\section*{The corner singularity of a film edge on a rigid substrate}

\subsection*{Premises and conventions}

A film occupies the region $x>0$, $0<y<h$ and is unbounded along $z$. Its bottom face $y=0$ is bonded to a rigid base, and its vertical edge $x=0$ and top face $y=h$ carry no traction. Polar coordinates are centred on the corner, with $\zeta=x+iy=re^{i\theta}$, so that the bond is the ray $\theta=0$ and the free edge is the ray $\theta=\pi/2$. The film is homogeneous, isotropic and linearly elastic, with Young's modulus $E$, Poisson's ratio $0<\nu<1/2$ and shear modulus $\mu=E/[2(1+\nu)]$. Strains are small, the corner is sharp, there are no body forces, and tensile stress is positive. Problems 1 to 5 treat plane strain, $\varepsilon_{zz}=0$, without thermal strain, and use the constant
\begin{equation}
k=3-4\nu,\qquad 1<k<3 .
\end{equation}

Under these premises the Kolosov--Muskhelishvili representation expresses an equilibrium field through two analytic functions $\varphi(\zeta)$ and $\psi(\zeta)$. With the complex displacement $w=u_x+iu_y$, a bar for complex conjugation and a prime for $d/d\zeta$, it reads
\begin{equation}\label{eq:kmw}
2\mu w=k\varphi-\zeta\,\overline{\varphi'}-\overline{\psi},
\end{equation}
\begin{equation}\label{eq:kms}
\sigma_{xx}+\sigma_{yy}=4\,\mathrm{Re}\,\varphi',\qquad
\sigma_{yy}-\sigma_{xx}+2i\sigma_{xy}=2\left(\bar\zeta\varphi''+\psi'\right).
\end{equation}

\subsection*{Problem 1. The admissible powers}

Let the displacement near the corner vary as $r^s$ times a function of $\theta$, where $s=p+iq$ may be complex. For which $p$ is the stress unbounded while the strain energy near the corner is finite?

\textbf{Solution.} Strains are first derivatives of the displacement, and stresses are linear in the strains, so both vary as $r^{s-1}$. The factor $r^{iq}=e^{iq\ln r}$ has modulus one. The stress amplitude therefore varies as $r^{p-1}$ and is unbounded at the corner when $p<1$.

\begin{quote}
\textbf{Predict.} Must an unbounded stress store an unbounded energy? Consider the area element before you answer.
\end{quote}

The energy density is quadratic in the stress and scales as $r^{2p-2}$, while the area element is $r\,dr\,d\theta$. The energy per unit length along $z$ between the radii $r_0$ and $R$ thus scales as
\begin{equation}
\int_{r_0}^{R} r^{2p-1}\,dr=\frac{R^{2p}-r_0^{2p}}{2p}.
\end{equation}
As $r_0\to0$ this stays finite for $p>0$ and diverges for $p<0$. At $p=0$ the integral is $\ln(R/r_0)$, which also diverges. A singular field of finite energy has
\begin{equation}\label{eq:strip}
0<\mathrm{Re}\,s<1 .
\end{equation}

\subsection*{Problem 2. Displacement and traction on a ray}

Define the force function
\begin{equation}
F=\varphi+\zeta\,\overline{\varphi'}+\overline{\psi}.
\end{equation}
Relate $\partial F/\partial r$ to the traction on a ray of constant $\theta$. Then evaluate $w$ and $F$ for $\varphi=A\zeta^s$ and $\psi=B\zeta^s$, with real $s>0$ and complex constants $A$ and $B$.

\textbf{Solution.} The traction on a ray has the components $\sigma_{\theta\theta}$ and $\sigma_{r\theta}$. Rotating the axes through $\theta$ leaves the first combination in \eqref{eq:kms} unchanged and multiplies the second by $e^{2i\theta}$. Half the sum of the two rotated combinations is
\begin{equation}\label{eq:polar}
\sigma_{\theta\theta}+i\sigma_{r\theta}=\varphi'+\overline{\varphi'}+e^{2i\theta}\left(\bar\zeta\varphi''+\psi'\right).
\end{equation}
Along the ray $\partial\zeta/\partial r=e^{i\theta}$ and $\partial\bar\zeta/\partial r=e^{-i\theta}$. Differentiating $F$ and comparing with the conjugate of \eqref{eq:polar} gives
\begin{equation}\label{eq:trac}
\frac{\partial F}{\partial r}=e^{i\theta}\left(\varphi'+\overline{\varphi'}\right)+e^{-i\theta}\left(\zeta\overline{\varphi''}+\overline{\psi'}\right)=e^{i\theta}\left(\sigma_{\theta\theta}-i\sigma_{r\theta}\right).
\end{equation}
For the power-law potentials, $\zeta\overline{\varphi'}=s\bar A r^s e^{i(2-s)\theta}$ and $\overline{\psi}=\bar B r^s e^{-is\theta}$. Taking out the common factor in \eqref{eq:kmw} and in $F$ yields
\begin{equation}\label{eq:w}
2\mu w=r^s e^{-is\theta}\left[kAe^{2is\theta}-s\bar A e^{2i\theta}-\bar B\right],
\end{equation}
\begin{equation}\label{eq:F}
F=r^s e^{-is\theta}\left[Ae^{2is\theta}+s\bar A e^{2i\theta}+\bar B\right].
\end{equation}

\begin{quote}
\textbf{Predict.} Which bracket vanishes on a bonded ray, and which on a free ray?
\end{quote}

On a ray bonded to the rigid base $w=0$, so the bracket in \eqref{eq:w} vanishes. On a free ray \eqref{eq:trac} requires $\partial F/\partial r=0$. Since $\partial F/\partial r=sF/r$ for this field, the bracket in \eqref{eq:F} vanishes there.

\subsection*{Problem 3. The equation for the exponent}

Impose the bond at $\theta=0$ and the free edge at $\theta=\pi/2$. Find the condition on real $s$ under which a nonzero field exists.

\textbf{Solution.} At $\theta=0$ each exponential equals one, and the bond requires
\begin{equation}\label{eq:bond}
\bar B=kA-s\bar A .
\end{equation}
At $\theta=\pi/2$ we have $e^{2i\theta}=-1$ and $e^{2is\theta}=e^{i\pi s}$, and the free edge requires
\begin{equation}\label{eq:free}
\bar B=s\bar A-Ae^{i\pi s}.
\end{equation}
Equating the two expressions eliminates $B$:
\begin{equation}\label{eq:A}
\left(k+e^{i\pi s}\right)A=2s\bar A .
\end{equation}

\begin{quote}
\textbf{Predict.} This is one complex equation that contains both $A$ and $\bar A$. Which part of it fixes $s$, and what does the other part fix?
\end{quote}

If $A=0$, then $B=0$ and the field vanishes. Otherwise write $A=|A|e^{i\beta}$, so that \eqref{eq:A} becomes $(k+e^{i\pi s})e^{2i\beta}=2s$. A phase $\beta$ that satisfies this exists when, and no other time than when, the two sides have equal moduli. The moduli therefore fix $s$, the phases fix $\beta$ up to a multiple of $\pi$, and $|A|$ stays free. Equating the squared moduli gives
\begin{equation}\label{eq:D}
D(s)\equiv k^2+1+2k\cos\pi s-4s^2=0 .
\end{equation}
With $\cos\pi s=1-2\sin^2(\pi s/2)$ this becomes the result for a vertical free edge on a rigid bonded base in plane strain:
\begin{equation}\label{eq:main}
\boxed{\;\sigma_{ij}\propto r^{s-1},\qquad \sin^2\frac{\pi s}{2}=\frac{(k+1)^2-4s^2}{4k},\qquad k=3-4\nu\;}
\end{equation}
Neither $E$, nor $h$, nor the load appears in it. The exponent is a function of Poisson's ratio alone.

\subsection*{Problem 4. Counting the singular roots}

Show that the strip \eqref{eq:strip} contains one root, that this root is real, and that it decreases as $\nu$ increases. Then evaluate it.

\textbf{Solution.} On the real interval $0<s<1$ the derivative
\begin{equation}
\frac{dD}{ds}=-2\pi k\sin\pi s-8s
\end{equation}
is negative, so $D$ has at most one zero there. Two values locate it:
\begin{equation}
D(1/2)=k^2>0,\qquad D(1)=(k-3)(k+1)<0 .
\end{equation}
There is thus one real root in the interval. It is simple and lies between $1/2$ and $1$.

\begin{quote}
\textbf{Predict.} A complex root would make the stress oscillate with $\ln r$. Can the imaginary part of $D$ vanish off the real axis within the strip?
\end{quote}

We first need the condition for complex $s$. Take $\varphi=A\zeta^s+C\zeta^{\bar s}$, and a corresponding pair of terms for $\psi$. The powers $r^s$ and $r^{\bar s}$ are independent, so the boundary conditions hold for each separately. Conjugation turns $\zeta^{\bar s}$ into $\bar\zeta^{\,s}$, so in the terms with $r^s$ the constant $\bar C$ takes the place of $\bar A$ in \eqref{eq:A}. These terms, and the conjugate of the terms with $r^{\bar s}$, give
\begin{equation}
\left(k+e^{i\pi s}\right)A=2s\bar C,\qquad \left(k+e^{-i\pi s}\right)\bar C=2sA .
\end{equation}
The determinant of this pair is $(k+e^{i\pi s})(k+e^{-i\pi s})-4s^2$, which is again $D(s)$. Its imaginary part is
\begin{equation}
\mathrm{Im}\,D(p+iq)=-2k\sin\pi p\,\sinh\pi q-8pq .
\end{equation}
For $0<p\le1$ and $q\ne0$, the second term has the sign opposite to $q$, and the first has that same sign or is zero. Their sum cannot vanish. Together with $D(1)\neq0$, this shows that the real root is the single root with $0<\mathrm{Re}\,s\le1$.

Differentiating \eqref{eq:D} implicitly, with $dk/d\nu=-4$, gives
\begin{equation}
\frac{ds}{d\nu}=-\frac{4\left(k+\cos\pi s\right)}{\pi k\sin\pi s+4s}<0 ,
\end{equation}
where the sign follows from $k>1$. A larger Poisson's ratio makes the singularity stronger. As $\nu\to0$ we have $k\to3$ and $D(1)\to0$, so $s\to1$. Solving \eqref{eq:main} numerically gives the following values.

\begin{center}
\begin{tabular}{ccc}
$\nu$ & $s$ & $1-s$\\ \hline
0.1 & 0.867 & 0.133\\
0.2 & 0.781 & 0.219\\
0.3 & 0.711 & 0.289\\
0.4 & 0.650 & 0.350\\
$\to 1/2$ & 0.595 & 0.405
\end{tabular}
\end{center}

\subsection*{Problem 5. The stresses on the bond}

Find the normal and shear stresses of the singular field on $\theta=0$, and show that their ratio is independent of the load.

\textbf{Solution.} Inserting \eqref{eq:bond} into \eqref{eq:F} gives $F=(k+1)Ar^s$ on the bond. There the polar and Cartesian axes coincide, so \eqref{eq:trac} yields
\begin{equation}
\sigma_{yy}-i\sigma_{xy}=(k+1)sA\,r^{s-1}.
\end{equation}
Write $A=a+ib$ with real $a$ and $b$. The imaginary part of \eqref{eq:A} is $a\sin\pi s+b(k+\cos\pi s)=-2sb$, so that
\begin{equation}\label{eq:rho}
b=-\rho a,\qquad \rho=\frac{\sin\pi s}{k+2s+\cos\pi s}.
\end{equation}
With this $b$, the real part of \eqref{eq:A} reduces to $aD(s)=0$, which holds at the root. Define the corner intensity $K=(k+1)sa$, whose dimension is stress times length to the power $1-s$. Then
\begin{equation}\label{eq:K}
\sigma_{yy}(r,0)=Kr^{s-1},\qquad \sigma_{xy}(r,0)=\rho Kr^{s-1}.
\end{equation}
A positive $K$ means tension across the bond. Because $\varepsilon_{xx}=\varepsilon_{zz}=0$ on the bond, Hooke's law gives the remaining normal stresses there as $\sigma_{xx}=\sigma_{zz}=\nu\sigma_{yy}/(1-\nu)$.

\begin{quote}
\textbf{Predict.} Which is larger in magnitude on the bond, the singular shear stress or the singular normal stress?
\end{quote}

The numerator of $\rho$ lies between $0$ and $1$. Its denominator exceeds $1$, because $k+\cos\pi s>0$ and $2s>1$. Hence $0<\rho<1$, and the normal stress is the larger. For $\nu=0.3$ the ratio is $\rho=0.302$. The load enters the singular field through the one real number $K$.

\subsection*{Problem 6. Loading by thermal mismatch}

The film is free of stress at an initial temperature, and the temperature then changes uniformly by $\Delta T$. The film has the constant expansion coefficient $\alpha_f$. The base expands freely with the constant coefficient $\alpha_b$ and does not deform under stress. Find the stresses on the bond near the corner, and the dependence of $K$ on $\Delta T$ and $h$. Take the disturbance caused by the edge to decay as $x\to\infty$.

\textbf{Solution.} The elastic strain is the total strain minus the thermal strain. The base imposes the elastic strain
\begin{equation}\label{eq:em}
\varepsilon_m=(\alpha_b-\alpha_f)\,\Delta T
\end{equation}
along $x$ on the bond, and along $z$ throughout the film. Far from the edge the stress is uniform, and the free top face makes $\sigma_{yy}=\sigma_{xy}=0$. Hooke's law with $\varepsilon_{xx}=\varepsilon_{zz}=\varepsilon_m$ then gives
\begin{equation}\label{eq:s0}
\sigma_{xx}=\sigma_{zz}=\sigma_0=\frac{E\varepsilon_m}{1-\nu}.
\end{equation}

\begin{quote}
\textbf{Predict.} This state puts a traction on the edge $x=0$. Is there another uniform state that satisfies both the bond and the free edge?
\end{quote}

The free edge requires $\sigma_{xx}=\sigma_{xy}=0$. The two imposed strains then require $-\nu(\sigma_{yy}+\sigma_{zz})=E\varepsilon_m$ and $\sigma_{zz}-\nu\sigma_{yy}=E\varepsilon_m$. Their difference gives $\sigma_{zz}=0$, which leaves the uniaxial stress
\begin{equation}\label{eq:sc}
\sigma_{yy}=\sigma_c=-\frac{E\varepsilon_m}{\nu}.
\end{equation}
Subtracting this state from the full solution leaves a plane-strain field that obeys the conditions of Problem 3 on both rays. Near the corner such a field of finite energy has a Williams expansion, a sum over the roots of $D$ with positive real part. By Problem 4, each root except the singular one has $\mathrm{Re}\,s>1$ and contributes a stress that vanishes at the corner. With $o(1)$ for terms that tend to zero as $r\to0$,
\begin{equation}\label{eq:near}
\sigma_{yy}(r,0)=Kr^{s-1}+\sigma_c+o(1),\qquad \sigma_{xy}(r,0)=\rho Kr^{s-1}+o(1).
\end{equation}

To find how $K$ scales, subtract the state \eqref{eq:s0} from the full solution instead. The remainder is a plane-strain field with $\sigma_{xx}=-\sigma_0$ and $\sigma_{xy}=0$ on the edge, zero displacement on the bond and a free top face. It is linear in $\sigma_0$. The modulus drops out when $2\mu w$ is taken as the unknown, and $h$ is the single length in the problem. The stress is therefore $\sigma_0$ times a function of $x/h$, $y/h$ and $\nu$. Matching this form to \eqref{eq:near} gives
\begin{equation}\label{eq:scale}
K=f(\nu)\,\sigma_0\,h^{1-s}.
\end{equation}
The corner conditions are homogeneous and leave the dimensionless factor $f$ undetermined. We take $f\ne0$, so that it cancels from ratios of $K$ at equal $\nu$.

\subsection*{Problem 7. Letting the base deform}

Replace the rigid base by an isotropic elastic half-space $y<0$ with shear modulus $\mu_b$, Poisson's ratio $\nu_b$ and $k_b=3-4\nu_b$. Its surface is free for $x<0$. Find the condition on real exponents $0<s<1$ in plane strain, and recover \eqref{eq:main} from it.

\textbf{Solution.} The base fills $-\pi<\theta<0$. Equations \eqref{eq:w} and \eqref{eq:F} hold in it with its own elastic constants and with amplitudes $A_b$ and $B_b$. The free surface $\theta=-\pi$ requires $s\bar A_b+\bar B_b=-A_be^{-2i\pi s}$. On the bond this gives
\begin{equation}
F=A_b\left(1-e^{-2i\pi s}\right)r^s,\qquad 2\mu_b w=A_b\left(k_b+e^{-2i\pi s}\right)r^s .
\end{equation}
Displacement and traction are continuous across the bond. Since $F$ vanishes at $r=0$ on both sides, \eqref{eq:trac} makes $F$ continuous as well. Eliminating $A_b$ gives the condition that the film obeys at $\theta=0$:
\begin{equation}\label{eq:gam}
2\mu w=\gamma F,\qquad \gamma=\frac{\mu}{\mu_b}\,\frac{k_b+e^{-2i\pi s}}{1-e^{-2i\pi s}} .
\end{equation}

\begin{quote}
\textbf{Predict.} Which of the conditions \eqref{eq:bond} and \eqref{eq:free} survives, and what happens to $\gamma$ as the base stiffens?
\end{quote}

The free-edge condition \eqref{eq:free} survives. With it, the film's fields on the bond are $2\mu w=[(k+e^{i\pi s})A-2s\bar A]r^s$ and $F=[(1-e^{i\pi s})A+2s\bar A]r^s$. Insert these into \eqref{eq:gam}, collect the terms in $A$ and $\bar A$, and equate moduli as in Problem 3:
\begin{equation}\label{eq:elastic}
\left|k+e^{i\pi s}-\gamma\left(1-e^{i\pi s}\right)\right|=2s\,|1+\gamma| .
\end{equation}
At fixed $s$, the limit $\mu/\mu_b\to0$ makes $\gamma\to0$. Equation \eqref{eq:elastic} then reduces to $|k+e^{i\pi s}|=2s$, whose square is \eqref{eq:D} and hence \eqref{eq:main}.

\subsection*{Problem 8. An epoxy underfill edge on a silicon die}

A layer of epoxy underfill with a free top face ends in a vertical edge on a Si die. The die extends beyond the edge and is treated as a half-space. Model the underfill as linearly elastic, with the assumed parameters $E=8$ GPa, $\nu=0.35$, $\alpha_f=30$ ppm/K and $h=50\ \mu\mathrm{m}$. The assembly is cooled by 100 K from its stress-free state.

For Si use the compiled expansion coefficient $\alpha_b=2.6$ ppm/K (Kaye and Laby Online) and the compiled stiffnesses $C_{11}=165.64$ GPa, $C_{12}=63.94$ GPa and $C_{44}=79.51$ GPa (Oses 2018). Take all constants as independent of temperature. The results below are those of this model.

(a) With a rigid die, find the exponent and the stresses on the bond near the corner. (b) Find the effect of halving the thickness. (c) Find the change in the exponent when the die deforms as an isotropic solid with the Voigt-averaged moduli of Si.

\textbf{Solution.} (a) Here $k=1.6$. Equations \eqref{eq:main} and \eqref{eq:rho} give
\begin{equation}
s=0.680,\qquad 1-s=0.320,\qquad \rho=0.348.
\end{equation}
Moving ten times closer to the corner multiplies the singular term by $10^{1-s}=2.09$.

With $\Delta T=-100$ K, equation \eqref{eq:em} gives a mismatch strain of $0.274$ percent. By \eqref{eq:s0} the layer far from the edge is in biaxial tension, with $\sigma_0=33.7$ MPa. By \eqref{eq:sc} the uniform term at the corner is compressive, with $\sigma_c=-62.6$ MPa. Equations \eqref{eq:near} and \eqref{eq:scale} combine to give
\begin{equation}
\sigma_{yy}(r,0)=\left[33.7\,f\left(\frac{h}{r}\right)^{0.320}-62.6\right]\mathrm{MPa}+o(1),
\end{equation}
\begin{equation}
\sigma_{xy}(r,0)=11.8\,f\left(\frac{h}{r}\right)^{0.320}\mathrm{MPa}+o(1).
\end{equation}
At $r=1\ \mu\mathrm{m}$ the singular term of the normal stress is $118\,f$ MPa.

\begin{quote}
\textbf{Predict.} Halving $h$ leaves $\sigma_0$ unchanged. Does it leave $K$ unchanged, halve it, or do something in between?
\end{quote}

(b) By \eqref{eq:scale}, $K$ is multiplied by $2^{s-1}=0.801$, which lies between $1/2$ and $1$. Since $K$ is proportional to $\Delta T\,h^{1-s}$, the thinner layer reaches the original intensity after a cooling of 125 K.

(c) The Voigt averages of the shear and bulk moduli of a cubic crystal are
\begin{equation}
\mu_b=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad M_b=\frac{C_{11}+2C_{12}}{3}.
\end{equation}
They give $\mu_b=68.0$ GPa and $M_b=97.8$ GPa, so that $\nu_b=(3M_b-2\mu_b)/(6M_b+2\mu_b)=0.218$ and $k_b=2.13$. The model underfill has $\mu=2.96$ GPa, and the ratio of shear moduli is $\mu/\mu_b=0.0435$.

\begin{quote}
\textbf{Predict.} Does a die that deforms weaken the singularity or strengthen it?
\end{quote}

Solving \eqref{eq:elastic} between $s=1/2$ and $s=3/4$ gives $s=0.659$, lower than the rigid-base value by 0.021. For these parameters the deformation of the die strengthens the singularity. The stress of this corner field varies as $r^{-0.341}$ on the elastic die, compared with $r^{-0.320}$ on the rigid one.

The order $1-s$ of the singularity is plotted against the film's Poisson's ratio, from \eqref{eq:main} for a rigid base and from the smallest root of \eqref{eq:elastic} for the Si die, with the film's modulus held at $E=8$ GPa. On the rigid base it rises from zero as $\nu\to0$ to 0.405 as $\nu\to1/2$. The curve for the elastic die lies above it throughout, and at the underfill's $\nu=0.35$ the gap is 0.021.

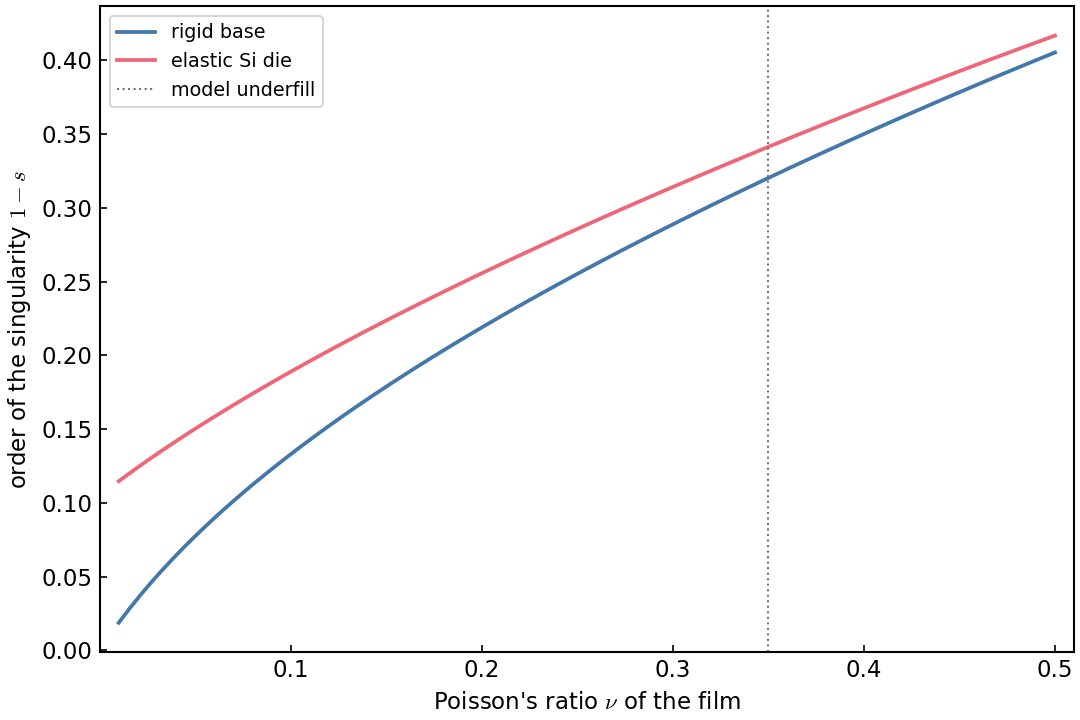

